# Gelfand–Yaglom determinants: limits, scaling and the phase-slip rate of a thin wire

## The theorem

Let $H=-d^2/dx^2+V(x)$ act on $0\le x\le L$, with $V$ real and continuous and with Dirichlet conditions (functions vanish at both ends). Its eigenvalues are $\lambda_1<\lambda_2<\dots$, and those of $H_0=-d^2/dx^2$ are $\lambda_n^0=(n\pi/L)^2$. A ratio of determinants means the product of the eigenvalue ratios, paired in this order. The product converges because $|\lambda_n-\lambda_n^0|\le\max|V|$.

Let $y_\lambda$ solve $-y''+Vy=\lambda y$ with $y(0)=0$ and $y'(0)=1$. The end value $y_\lambda(L)$ is an entire function of $\lambda$ of order $1/2$, with simple zeros at the eigenvalues. For $V=0$ it equals $\sin(\sqrt\lambda L)/\sqrt\lambda$. By Hadamard's factorisation theorem, the ratio of the two end values is a constant times $\prod_n(\lambda_n-\lambda)/(\lambda_n^0-\lambda)$. Both the ratio and the product tend to 1 as $\lambda\to-\infty$, so the constant is 1. Euler's product for the sine then gives the Gelfand–Yaglom theorem,

$$\frac{\det(H-\lambda)}{\det H_0}=\frac{y_\lambda(L)}{L},\qquad D\equiv\frac{\det H}{\det H_0}=\frac{y(L)}{L},\tag{1}$$

where $y$ is the solution at $\lambda=0$.

### Removing a zero mode

If one eigenvalue vanishes, $y(L)=0$. Write $\det{}'H$ for the determinant without that factor. By (1), $\tilde D\equiv\det{}'H/\det H_0=-w(L)/L$, where $w=\partial_\lambda y_\lambda$ at $\lambda=0$. This function obeys $-w''+Vw=y$ with $w(0)=w'(0)=0$, so $(yw'-wy')'=-y^2$. Integration gives $w(L)\,y'(L)=\int_0^Ly^2dx$, and therefore

$$\tilde D=-\frac{\int_0^L y^2\,dx}{L\,y'(L)}=-\frac{\int_0^L\phi^2\,dx}{L\,\phi'(0)\,\phi'(L)}.\tag{2}$$

The second form holds for a zero mode $\phi$ of any normalisation, since $y=\phi/\phi'(0)$.

## Dimensions and the limits of the potential

Measuring $x$ in units of $L$ multiplies every eigenvalue by $L^2$. Hence $D$ is a pure number fixed by the dimensionless potential $L^2V$. The ratio $\tilde D$ lacks one eigenvalue in its numerator and has the dimension of length squared. For $V=-\pi^2/L^2$, the zero mode is $y=(L/\pi)\sin(\pi x/L)$, and (2) gives $\tilde D=L^2/2\pi^2$. This agrees with the direct product $(L/\pi)^2\prod_{n\ge2}(1-n^{-2})$.

**Weak potential.** One iteration of $y(x)=x+\int_0^x(x-x')V(x')y(x')\,dx'$ gives

$$D=1+\int_0^L G(x,x)\,V(x)\,dx+O(L^4V^2),\qquad G(x,x)=\frac{x(L-x)}{L}.\tag{3}$$

Here $G$ is the Dirichlet Green's function of $H_0$.

**Constant potential.** For $V=\omega^2$ with $\omega>0$, the solution is $y=\sinh(\omega x)/\omega$, so

$$D=\frac{\sinh\omega L}{\omega L},\qquad \ln D\simeq\begin{cases}(\omega L)^2/6, & \omega L\ll1,\\ \omega L-\ln(2\omega L)-e^{-2\omega L}, & \omega L\gg1.\end{cases}\tag{4}$$

Mode $n$ contributes the factor $1+(\omega L/n\pi)^2$, so the number of modes that are at least doubled is the integer part of $\omega L/\pi$. The crossover from quadratic to linear growth of $\ln D$ lies where the first mode is doubled, at $\omega L=\pi$ and $D=$ 3.68.

## The model wire and its scales

Take a superconducting wire of length $L$ and cross-section $A$. Its complex order parameter $\psi$ is taken as uniform over the cross-section, and magnetic energy is left out. The model is the Ginzburg–Landau free energy with overdamped dynamics:

$$F=gA\int\left[2\xi^2|\partial_x\psi|^2+(1-|\psi|^2)^2\right]dx,$$

$$\tau\,\partial_t\psi=\xi^2\partial_x^2\psi+(1-|\psi|^2)\psi+\text{noise}.$$

Here $g$ is the condensation energy per volume, $\xi$ the coherence length and $\tau$ the relaxation time. The noise is white, with the strength that makes $e^{-F/k_BT}$ the equilibrium distribution.

The coordinate $z=(x-L/2)/(\sqrt2\,\xi)$ runs from $-\ell$ to $\ell$, and

$$F=\frac E2\int_{-\ell}^{\ell}\left[|\partial_z\psi|^2+(1-|\psi|^2)^2\right]dz,\qquad E=2\sqrt2\,gA\xi,\qquad \ell=\frac{L}{2\sqrt2\,\xi}.$$

Two dimensionless parameters remain, the half-length $\ell$ and $B=4E/(3k_BT)$. Any rate is therefore $1/\tau$ times a function of $\ell$ and $B$.

Let the contacts hold $\psi(\pm\ell)=\pm\tanh\ell$, a phase difference of $\pi$. The kink $\psi=\tanh z$ is then a stationary point of $F$ for every $\ell$. Its free energy is $E\int\mathrm{sech}^4z\,dz$, which tends to $4E/3=Bk_BT$ in a long wire.

Put $\psi=\tanh z+u+iv$ with $u$ and $v$ real and zero at the ends. The second-order change of $F$ is $(E/2)\int(uH_\parallel u+vH_\perp v)\,dz$, with

$$H_\parallel=-\partial_z^2+4-6\,\mathrm{sech}^2z,\qquad H_\perp=-\partial_z^2-2\,\mathrm{sech}^2z.$$

The same expansion about $\psi=1$ gives the reference operators $-\partial_z^2+4$ and $-\partial_z^2$. Let $R_\parallel$ and $R_\perp$ be the determinants of $H_\parallel$ and $H_\perp$ divided by those of their references. Under the linearised dynamics, a mode of eigenvalue $\lambda$ evolves as $e^{-\lambda t/2\tau}$.

## Short and long wires

For an even potential, take the even and odd solutions at $\lambda=0$ with $y_e(0)=y_o'(0)=1$. Their Wronskian is 1, so the solution that starts at $-\ell$ with unit slope is $y_e(\ell)\,y_o(z)+y_o(\ell)\,y_e(z)$. On an interval of length $2\ell$, (1) becomes $D=y_e(\ell)\,y_o(\ell)/\ell$.

For $H_\perp$ the solutions are $y_e=1-z\tanh z$ and $y_o=\tanh z$. For $H_\parallel$ they are $y_e=\mathrm{sech}^2z$ and $y_o=\mathrm{sech}^2z\int_0^z\cosh^4z'\,dz'$, and (4) gives the reference value $\sinh(4\ell)/4\ell$. The ratios are

$$R_\perp=\frac{\tanh\ell\,(1-\ell\tanh\ell)}{\ell},\qquad R_\parallel=\frac{12\ell+8\sinh2\ell+\sinh4\ell}{8\cosh^4\ell\,\sinh4\ell}.\tag{5}$$

Expanding in $\ell$ or in $e^{-2\ell}$ gives the two regimes:

| Ratio | $\ell\ll1$ | $\ell\gg1$ |
|---|---|---|
| $R_\perp$ | $1-4\ell^2/3$ | $-1+1/\ell$ |
| $R_\parallel$ | $1-4\ell^2$ | $2e^{-4\ell}(1+4e^{-2\ell})$ |

The short-wire entries also follow from (3), because there the potentials differ from their references by the constants $-2$ and $-6$.

### The onset of instability

All eigenvalues are positive for small $\ell$, and Dirichlet eigenvalues decrease as the interval grows. Since $R_\parallel$ is positive for every $\ell$, no eigenvalue of $H_\parallel$ crosses zero. The ratio $R_\perp$ has one zero, at

$$\ell_c\tanh\ell_c=1.$$

This gives $\ell_c=$ 1.200, or a wire length of 3.39 $\xi$. Below $\ell_c$ the kink is a local minimum of $F$. Above $\ell_c$ it is a saddle with one unstable direction.

The unstable mode is $\kappa\cosh\kappa z-\tanh z\,\sinh\kappa z$, with eigenvalue $\lambda_\perp=-\kappa^2$. It vanishes at the ends when $\kappa=\tanh\ell\,\tanh\kappa\ell$. Expanding this condition about $\kappa=0$ and about $\kappa=1$ gives

$$\lambda_\perp\simeq\begin{cases}-3(\ell/\ell_c-1), & \ell\to\ell_c,\\ -1+8e^{-2\ell}, & \ell\gg1.\end{cases}\tag{6}$$

The growth rate $s=|\lambda_\perp|/2\tau$ thus rises linearly from zero at $\ell_c$ and saturates at $1/2\tau$.

### The translation mode

Let $\lambda_\parallel$ be the lowest eigenvalue of $H_\parallel$, and apply (2) to $H_\parallel-\lambda_\parallel$. As $\ell\to\infty$, $\lambda_\parallel$ tends to zero and the mode tends to $\phi=\mathrm{sech}^2z$, the derivative of the kink, with $\int\phi^2dz=4/3$.

Near the right end the potential tends to 4. The solution that continues the tail $4e^{-2z}$ and vanishes at $z=\ell$ is $4(e^{-2z}-e^{2z-4\ell})$. Its end slope is $-16e^{-2\ell}$, twice that of the tail alone, and the left end has the opposite slope. Dividing (2) by the reference value gives the ratio with the mode removed:

$$\tilde R_\parallel\simeq\frac{4/3}{256\,e^{-4\ell}}\,\frac{2}{\sinh4\ell}\to\frac1{48},\qquad \lambda_\parallel\simeq\frac{R_\parallel}{\tilde R_\parallel}\simeq96\,e^{-4\ell}.\tag{7}$$

The shift by $\lambda_\parallel$ changes the logarithm of the remaining product by an amount of order $\ell\lambda_\parallel$, which vanishes in this limit. The exponential decay of $R_\parallel$ therefore comes from this one eigenvalue.

## The phase-slip rate

**Barrier.** For $\ell\gg1$ the two lowest minima of $F$ are $\psi\simeq e^{\pm i(kz-\pi/2)}$ with $k=\pi/2\ell$. They pass on opposite sides of $\psi=0$, and a passage between them through the kink is a phase slip of $2\pi$. Each has the free energy $Ek^2\ell=\pi^2E/4\ell$. The amplitude adjusts by $O(k^2)$, which changes this by $O(E/\ell^3)$. Through order $1/\ell$ the barrier $U$ is given by

$$\frac{U}{k_BT}=B\left(1-\frac{\ell_w}{\ell}\right),\qquad \ell_w=\frac{3\pi^2}{16}.\tag{8}$$

**Determinant of the minimum.** In a frame that rotates with the phase, the winding changes the potential 4 by $O(k^2)$ and couples $u$ to $v$ through $2k\,\partial_z$. Eliminating $v$ adds another term of order $k^2$. By (4), the logarithm of the determinant changes by $O(k^2\ell)=O(1/\ell)$, so the reference operators serve at leading order.

**Crossover to a free kink.** A displacement $z_0$ of the kink is a normalised mode amplitude of size $\sqrt{4/3}\,z_0$ and costs $\tfrac12B\lambda_\parallel z_0^2\,k_BT$. The thermal spread of $z_0$ reaches the kink's own width when $B\lambda_\parallel=1$. By (7) this occurs at

$$\ell_p=\tfrac14\ln(96B).$$

We take $\ell\gg\ell_p$ and let the kink move freely over the length $2\ell$.

**Crossover to large phase fluctuations.** In the reference state, the variance of $v$ at the centre is $k_BT/E$ times the Green's function of (3), which equals $\ell/2$ there:

$$\sigma^2=\frac{2\ell}{3B}.$$

We take $\sigma^2\ll1$ and treat the fluctuations as harmonic. The term dropped from (8) enters the exponent of the rate at order $B/\ell^3$, which we also take to be small. Together the premises are $\ell_p\ll\ell\ll B\ll\ell^3$.

**Assembly.** For overdamped motion over a barrier $U\gg k_BT$, the Kramers–Langer formula gives the escape rate $\Gamma$ from one minimum as $s/2\pi$ times the ratio of the harmonic partition functions of saddle and minimum. Each mode contributes $\sqrt{2\pi k_BT/(E|\lambda|)}$, except that the translation mode contributes $2\ell\sqrt{4/3}$. Hence

$$\Gamma=\frac{s}{2\pi}\;2\ell\sqrt{\frac{B}{2\pi}}\;\frac{e^{-U/k_BT}}{\sqrt{\tilde R_\parallel\,|R_\perp|}}.$$

We evaluate the prefactor at leading order in $1/\ell$, with $s=1/2\tau$, $\tilde R_\parallel=1/48$ and $|R_\perp|=1$, and use (8) in the exponent:

$$\Gamma=\frac{\sqrt6}{\pi^{3/2}}\,\frac{\ell}{\tau}\,\sqrt B\,\exp\left[-B\left(1-\frac{\ell_w}{\ell}\right)\right].\tag{9}$$

## Scaling with size and temperature

The length enters through $\ell\propto L$ and the cross-section through $B\propto A$, so

$$\frac{\partial\ln\Gamma}{\partial\ln L}=1-\frac{B\ell_w}{\ell}=1-\frac{\pi^2}{8\sigma^2},\qquad \frac{\partial\ln\Gamma}{\partial\ln A}=\frac12-\frac{U}{k_BT}.\tag{10}$$

For $\sigma^2\ll1$ the winding term $B\ell_w/\ell$ in the exponent is large, although it is a small fraction of $B$. In this range a longer wire slips less often, because the loss of winding energy outweighs the gain in kink positions.

Let $\epsilon=1-T/T_c$, where $T_c$ is the critical temperature, and assume the mean-field laws $\xi=\xi_0\epsilon^{-1/2}$, $g=g_0\epsilon^2$ and $\tau=\tau_0/\epsilon$. Then

$$\ell=\ell_0\,\epsilon^{1/2},\qquad B=\frac{B_0\,\epsilon^{3/2}}{1-\epsilon},\qquad \ell_0=\frac{L}{2\sqrt2\,\xi_0},\qquad B_0=\frac{8\sqrt2\,g_0A\xi_0}{3k_BT_c}.$$

The prefactor of (9) scales as $\epsilon^{9/4}(1-\epsilon)^{-1/2}$, and the winding term as $\epsilon/(1-\epsilon)$. Three crossovers lie on the approach to $T_c$:

- The phase variance reaches 1 at $\epsilon_\sigma=2\ell_0/(3B_0+2\ell_0)$, which scales as $L/A$ for $B_0\gg\ell_0$.
- The parameter $B$ falls to 1 at $\epsilon_B\simeq B_0^{-2/3}$, which scales as $A^{-2/3}$ for $B_0\gg1$.
- The kink ceases to be a saddle at $\epsilon_c=(\ell_c/\ell_0)^2$, which scales as $L^{-2}$.

## Numbers for a model wire

Take a wire of length 20 µm with a square cross-section of side 50 nm. The assumed model parameters are $T_c=$ 4 K, $\xi_0=$ 100 nm, $g_0=$ 1000 J/m³ and $\tau_0=$ 1 ps, and the results below belong to this model. The scales are $\ell_0=$ 70.7 and $B_0=$ 1.71 × 10⁴.

The crossovers are $\epsilon_\sigma=$ 0.00275, $\epsilon_B=$ 0.00151 and $\epsilon_c=$ 2.88 × 10⁻⁴. The largest is $\epsilon_\sigma$, so on warming this crossover is reached first, 11.0 mK below $T_c$. Equations (8) and (9) give the following values at lower temperatures.

| $\epsilon$ | $T_c-T$ (mK) | $\ell$ | $B$ | $U/k_BT$ | $\sigma^2$ | $\Gamma$ (1/s) |
|---|---|---|---|---|---|---|
| 0.012 | 48 | 7.75 | 22.7 | 17.3 | 0.227 | 6100 |
| 0.015 | 60 | 8.66 | 31.8 | 25.0 | 0.181 | 4.3 |
| 0.018 | 72 | 9.49 | 42.0 | 33.8 | 0.151 | 0.0010 |
| 0.021 | 84 | 10.2 | 53.1 | 43.5 | 0.129 | 9.0 × 10⁻⁸ |

In every row $\sigma^2$ is below 1/4, $B/\ell^3$ is below 1/10, and $\ell$ exceeds $3\ell_p$. From the first row to the last, the prefactor grows by a factor of 3.5, while the exponential falls by 11.4 decades.

At $\epsilon=$ 0.015, the logarithmic slopes (10) are −5.80 for the length and −24.5 for the cross-section. The rate (9) passes through one slip per second at 62.2 mK below $T_c$, where its slope corresponds to one decade per 3.4 mK.

The phase-slip rate $\Gamma$ of (9) is plotted against $\epsilon$ for the wire of length 20 µm and for a shorter and a longer one, all with the same model parameters and a square cross-section of side 50 nm. On cooling, each curve falls by many decades, almost as a straight line on the logarithmic scale. The longest wire slips least often throughout this range, because its smaller winding energy raises the barrier (8) by enough to outweigh the gain in kink positions.

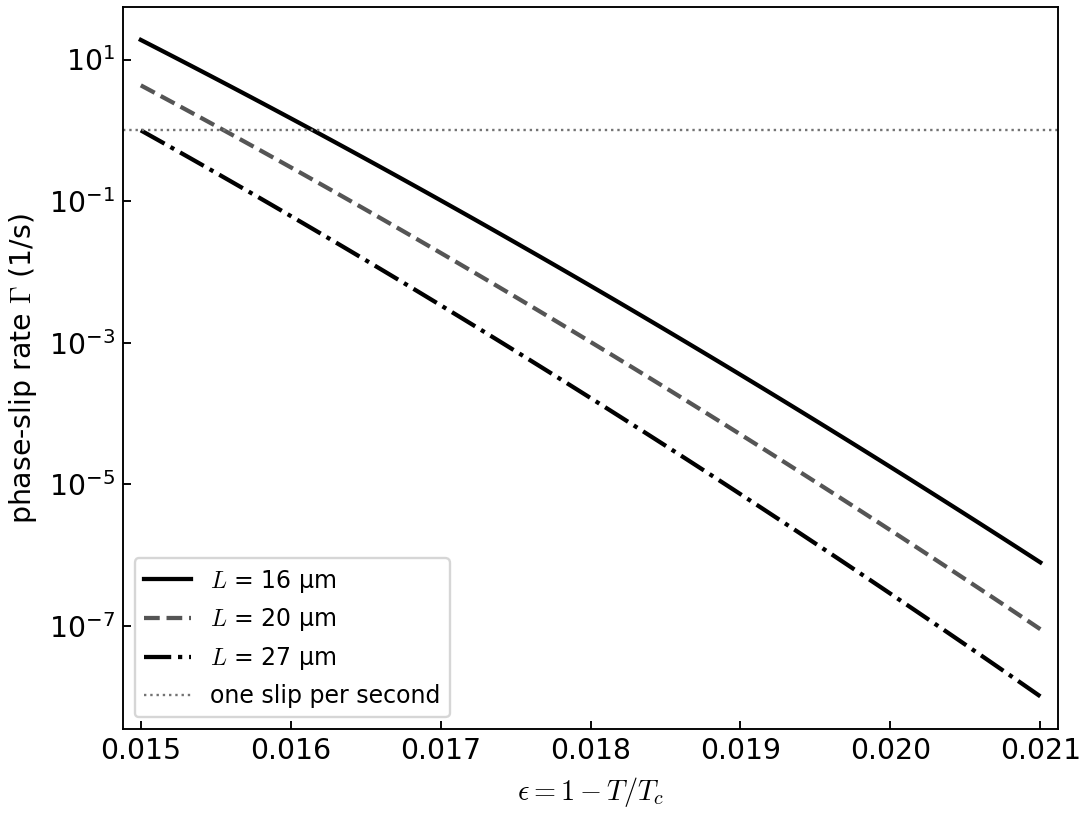

